RESIDUAL ARC ENERGY AFTER SUPPLY SHUT-OFF

Result

An arc in a diode or magnetron sputtering discharge goes on receiving energy after the supply is shut off, because the current in the output inductance needs time to fall to zero. Let the inductance L carry the current I at the moment when the supply applies a reverse voltage V_r, and let the arc burn at the constant voltage V_a. Then the current ends after the time

t_e = L I/(V_a + V_r),   (1)

and in this time the arc receives the residual energy

E = L I² V_a/[2(V_a + V_r)].   (2)

With the abbreviations

W = L I²/2,   S = V_a + V_r,   f = V_a/S,   (3)

the result reads E = f W. The arc takes the fraction f of the stored magnetic energy W, and the supply takes back the rest. The sum S is called the braking voltage below.

Conventions and premises

The target is the cathode. The current i is positive in the direction it has during sputtering. The gap voltage and the terminal voltage u of the supply are both counted as anode side minus cathode side, so that they are positive during sputtering and a reverse voltage means u = −V_r. The energy received by the arc is the time integral of gap voltage times current.

Equations (1) and (2) hold under four premises.

P1. Supply, inductance and gap form one series loop. L is constant, and the loop has neither resistance nor capacitance.

P2. While i > 0, the arc holds the gap at a constant voltage V_a > 0.

P3. At t = 0 the supply switches at once to u = −V_r, with V_r ≥ 0, and holds this voltage while it absorbs the returning energy. For V_r = 0 its terminals are short-circuited, so that the current keeps a closed path.

P4. An ideal diode blocks negative current, so the process ends when i reaches zero.

Question

An aluminium target is sputtered at 20 A through a cable of inductance 5 µH, which is taken as the whole output inductance. Assume an arc voltage of 25 V and a reverse voltage of 100 V. In the reference case the arc is detected and the voltage reversed at the instant the arc strikes, so that I is the sputtering current. The target material enters (1) and (2) through V_a. Since V_a is assumed, all results below belong to the model circuit and are not properties of aluminium.

In which direction, and by how much, does the residual energy move in each of the following cases? Cases 1 to 8 start from the reference case, and case 9 starts from case 8.

Case 1. The inductance is doubled.

Case 2. The current is doubled.

Case 3. The reverse voltage is doubled.

Case 4. The reverse voltage is set to zero.

Case 5. The arc voltage is doubled.

Case 6. An assumed resistance R = 1 Ω is placed in series with the cable.

Case 7. The same resistance is instead part of the arc, whose voltage becomes V_a + R i.

Case 8. The reversal comes an assumed delay τ = 0.5 µs after the arc strikes. Until then the supply holds its sputtering voltage, assumed to be V_s = 500 V.

Case 9. With this delay present, the inductance is doubled.

Answers

In the reference case the cable stores W = 1 mJ, the braking voltage is S = 125 V, and the arc's share is f = 0.200. In the table, times and energies are counted from the reversal, and the last column is the residual energy divided by its reference value.

Case | End time (µs) | Residual energy (mJ) | Ratio
Reference | 0.800 | 0.200 | 1
1, L doubled | 1.60 | 0.400 | 2
2, I doubled | 1.60 | 0.800 | 4
3, V_r doubled | 0.444 | 0.111 | 0.556
4, V_r = 0 | 4 | 1 | 5
5, V_a doubled | 0.667 | 0.333 | 1.67
6, R in the cable | 0.742 | 0.181 | 0.905
7, R in the arc | 0.742 | 0.276 | 1.38
8, delay | 2.70 | 2.28 | 11.4
9, delay and L doubled | 3.50 | 1.91 | 9.57

The duration of the decay does not fix the sign of the response: in cases 5 and 7 the arc ends sooner and yet receives more energy. The response to inductance depends on the delay: doubling L raises the energy in case 1 and lowers it from case 8 to case 9.

Proof of the result

By P1 and P2, Kirchhoff's voltage law for the loop is

L di/dt = u − V_a.   (4)

For t > 0, P3 makes the right side equal to −S. With i(0) = I the solution is

i(t) = I − S t/L.   (5)

The current reaches zero at t = L I/S, which is (1), and by P4 it stays there. The charge that passes is the area of a triangle of height I and base t_e:

Q = I t_e/2 = L I²/(2S) = W/S.   (6)

Every element of this charge crosses the arc at the voltage V_a, so E = V_a Q, which is (2). The same charge is driven into the supply against the voltage V_r and returns the energy V_r Q. The two parts add up to the stored energy:

V_a Q + V_r Q = S Q = W.   (7)

Arc and supply thus divide W in the ratio of their voltages. In the reference case Q = 8 µC; the arc receives 0.200 mJ and the supply 0.800 mJ.

For V_r > 0, logarithmic differentiation of (1) and (2) gives the response to small changes:

dt_e/t_e = dL/L + dI/I − f dV_a/V_a − (1 − f) dV_r/V_r,   (8)

dE/E = dL/L + 2 dI/I + (1 − f)(dV_a/V_a − dV_r/V_r).   (9)

Here 1 − f = 0.800. The two voltages have equal and opposite coefficients in (9), because E depends on them through their ratio. Raising both by the same factor shortens the decay and leaves the energy unchanged.

In the following, t_e, Q, W, S, f and E denote the reference values, and a prime marks a value after the change.

Cases 1 and 2: inductance and current

Reasoning. By (5) the current falls with the slope S/L. Doubling L halves the slope and leaves the starting value unchanged, so the current triangle keeps its height and doubles its base. Doubling I leaves the slope unchanged, so height and base both double. The arc voltage is the same in both cases, and the energy follows the area of the triangle. It must rise by the factor 2 in case 1 and by the factor 4 in case 2.

Calculation. Equation (1) gives t_e′ = 1.60 µs in both cases. Equation (2) gives E′ = 0.400 mJ for L = 10 µH and E′ = 0.800 mJ for I = 40 A. The share f has not changed, so the whole increase comes from the stored energy. To keep E fixed at fixed voltages, the product L I² must be kept fixed: twice the current requires a quarter of the inductance.

Cases 3 and 4: reverse voltage

Reasoning. The reverse voltage has no effect on the energy stored at t = 0. A larger V_r ends the current sooner, less charge crosses the arc, and E falls. Doubling V_r less than doubles the braking voltage, because the part V_a stays as it was. The energy must therefore fall, but remain above half its reference value. With V_r = 0 the supply takes back nothing, and the arc must receive all of W.

Calculation. In case 3 the braking voltage becomes V_a + 2V_r = (2 − f) S. Time and energy are both inversely proportional to it, so

E′/E = t_e′/t_e = 1/(2 − f).   (10)

For 0 < f < 1 this ratio lies between 1/2 and 1. Here it is 0.556, a fall of 44.4 %. In case 4 the braking voltage is V_a = f S, so

E′/E = t_e′/t_e = 1/f.   (11)

The current lasts 4 µs and the arc receives 1 mJ. In this case V_a sets the duration and drops out of the energy.

Solving (2) for V_r gives the reverse voltage that limits the residual energy to a chosen value E_max ≤ W:

V_r = V_a (W/E_max − 1).   (12)

Halving the reference energy requires 225 V. Holding the reference energy at the doubled current of case 2, where the stored energy is 4W, requires 475 V.

Case 5: arc voltage

Reasoning. Two effects compete. A higher arc voltage delivers more energy per unit charge, and it also brakes the current harder, so that less charge passes. The balance (7) decides between them. W is fixed, and the supply takes back V_r Q, which falls when Q falls. For V_r > 0 the arc must therefore receive more. The gain must be less than a factor of 2, since the doubled voltage acts on a smaller charge.

Calculation. The braking voltage becomes 2V_a + V_r = (1 + f) S. From (1), (6) and E′ = 2V_a Q′,

t_e′/t_e = Q′/Q = 1/(1 + f),   E′/E = 2/(1 + f).   (13)

Duration and charge fall by 16.7 %, while the energy rises by 66.7 % to 0.333 mJ. Since E depends on the voltages through their ratio, halving V_r gives this same energy.

Case 6: resistance in the cable

Reasoning. This case relaxes P1. The voltage drop R i adds to the braking voltage and lies outside the arc, so it acts like additional reverse voltage, and E must fall. To estimate the size, average the drop over the charge that passes in the undisturbed decay (5). The mean current so weighted is

(∫ i² dt)/(∫ i dt) = (I² t_e/3)/(I t_e/2) = 2I/3,

with both integrals taken from 0 to t_e. The braking voltage thus grows by about 2RI/3. With

x = R I/S,   (14)

the predicted relative fall of E is 2x/3 to first order in x. Here x = 0.160, and the prediction is a fall of 10.7 %.

Calculation. The loop equation becomes

L di/dt = −(S + R i).   (15)

Put s = i/I, which runs from 1 to 0 during the decay. Then dt = −t_e ds/(1 + x s), and integration gives the duration and the charge:

t_e′ = t_e ∫₀¹ ds/(1 + x s) = t_e ln(1 + x)/x,   (16)

Q′ = I t_e ∫₀¹ s ds/(1 + x s) = Q g(x),   (17)

where

g(x) = 2 ∫₀¹ s ds/(1 + x s) = 2[x − ln(1 + x)]/x².   (18)

The arc voltage is still V_a, so E′/E = g(x). For x s > 0 the factor 1/(1 + x s) lies between 1 − x s and 1. Inserting these bounds in (18) gives

1 − 2x/3 < g(x) < 1.   (19)

The energy therefore falls for every R > 0, and the first-order estimate is an upper bound on the fall. Here g = 0.905: the energy falls by 9.53 % to 0.181 mJ, and the current ends after 0.742 µs.

Case 7: resistance in the arc

Reasoning. This case keeps P1 and relaxes P2. The loop equation is again (15), so the current is the same function of time as in case 6. The drop R i now belongs to the arc and acts like additional arc voltage, so by the argument of case 5 the energy must rise. Inserting dV_a = 2RI/3 in (9) predicts a relative rise of (V_r/V_a)(2x/3), which is 42.7 %.

Calculation. Multiply (15) by i and integrate over the decay. The result is the balance

W = V_r Q′ + ∫ (V_a + R i) i dt,

in which the integral is the energy E′ received by the arc. With Q′ = Q g, W = S Q and E = V_a Q,

E′/E = 1 + (V_r/V_a)[1 − g(x)].   (20)

The energy rises by 38.1 % to 0.276 mJ. By (19), the estimate is again an upper bound on the change. The energies of cases 7 and 6 differ by W(1 − g) = 0.0953 mJ. This is the Joule heat R ∫ i² dt, which goes to the cable in case 6 and to the arc in case 7.

Case 8: delay before the reversal

Reasoning. Let the arc strike at t = −τ, when the current is I. The gap voltage drops to V_a while the supply still holds V_s > V_a, and the difference

D = V_s − V_a

lies across the inductance and drives the current up. Equation (2) must then be used with the current at the reversal, which exceeds I, so the residual energy must rise. The size is set by the flux linkage D τ added during the delay, compared with the flux linkage L I already present:

y = D τ/(L I).   (21)

Here y = 2.38. Since y exceeds 1, the current more than doubles, and the residual energy must grow by more than a factor of 4.

Calculation. Equation (4) with u = V_s gives a linear rise to

I₁ = I + D τ/L = I(1 + y),   (22)

which is 67.5 A. Equations (1) and (2), with I₁ in place of I, give

t_e′/t_e = 1 + y,   E′/E = (1 + y)².   (23)

The residual energy is 2.28 mJ. During the delay itself the mean current is (I + I₁)/2, and the arc receives in addition

E_τ = V_a τ (I + I₁)/2,   (24)

or 0.547 mJ. The total from strike to extinction is E_tot = E_τ + f L I₁²/2. Insert (22), write V_a = f S, and define U = S + D = V_s + V_r. Collecting powers of τ gives

E_tot = (f/2)[L I² + 2 U I τ + D U τ²/L].   (25)

For the present values E_tot = 2.83 mJ, which is 14.1 times the reference energy. For τ = 0, (25) reduces to (2).

Case 9: more inductance when there is a delay

Reasoning. Inductance now acts in two opposite ways. It stores more energy at the sputtering current, and it slows the rise of the current during the delay. By (22), the energy stored at the reversal is

L I₁²/2 = L I²/2 + I D τ + (D τ)²/(2L).   (26)

Before the change, the first term is W and the last is y² W. Doubling L doubles the first term, leaves the middle one unchanged and halves the last. The stored energy changes by W(1 − y²/2), and the residual energy by f times this amount, E(1 − y²/2). The change is negative when y > √2, which is the case here. The energy E_τ falls too, because the current is lower throughout the delay. Both parts of the total must therefore fall.

Calculation. With L = 10 µH the current at the reversal is 43.8 A. The residual energy falls by 0.364 mJ to 1.91 mJ, although the decay lengthens from 2.70 µs to 3.50 µs. The total (25) falls by 18.1 % to 2.31 mJ.

The sign of the response at any inductance follows from the derivative of (25):

∂E_tot/∂L = (f/2)(I² − D U τ²/L²).   (27)

It is negative below and positive above the inductance

L_opt = τ √(D U)/I,   (28)

at which the total has its minimum,

E_min = f I τ [U + √(D U)].   (29)

Here L_opt = 13.3 µH and E_min = 2.27 mJ. The cable's 5 µH lies below L_opt, on the falling branch. For a finite doubling, (25) and (28) give

E_tot(2L) − E_tot(L) = f I² (2L² − L_opt²)/(4L).   (30)

Doubling the inductance thus lowers the total when L_opt > √2 L, that is, when the delay exceeds

τ_c = √2 L I/√(D U) = 0.265 µs.   (31)

Case 1 has no delay and lies below this threshold, while case 9 lies above it. This accounts for their opposite signs.

Without a delay the total arc energy (25) grows in proportion to L, whereas with a delay it first falls and then rises. The figure shows this on logarithmic axes for τ = 0, 0.25 µs and 0.5 µs, with I = 20 A, V_a = 25 V, V_r = 100 V and V_s = 500 V held fixed. Halving the delay halves both the minimum energy and the inductance at which it occurs, so that the minimum moves from 13.3 µH to 6.67 µH, close to the cable's 5 µH.

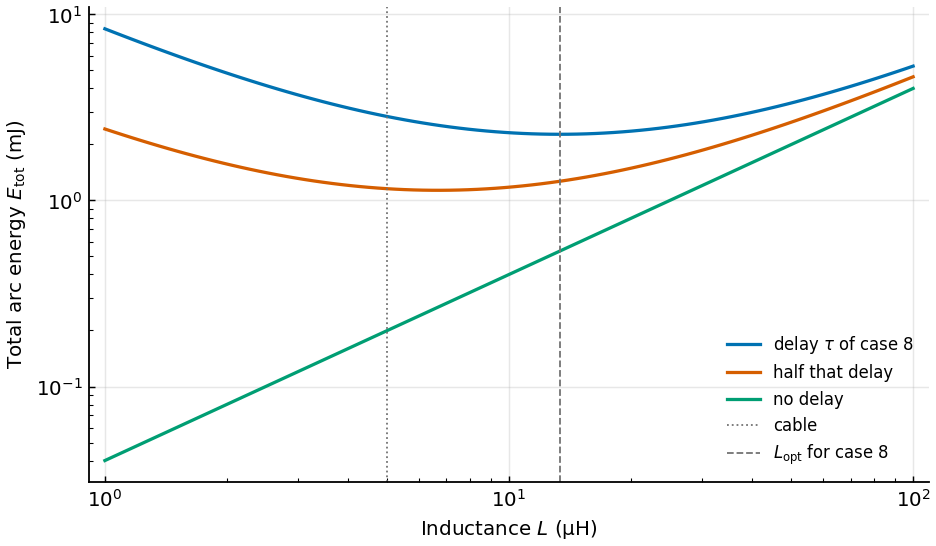

Equations (24) and (25) also rank the ways of lowering the total from its value in case 8. The best choice of inductance leaves the fraction 0.803 of it. Doubling V_r reduces the residual part by the factor (10) and leaves E_τ unchanged, so that the fraction 0.642 remains; no reverse voltage brings the total below E_τ. Halving the delay halves the second term of (25) and quarters the third, and leaves the fraction 0.409. Of these three changes to the model circuit, halving the delay lowers the arc energy most.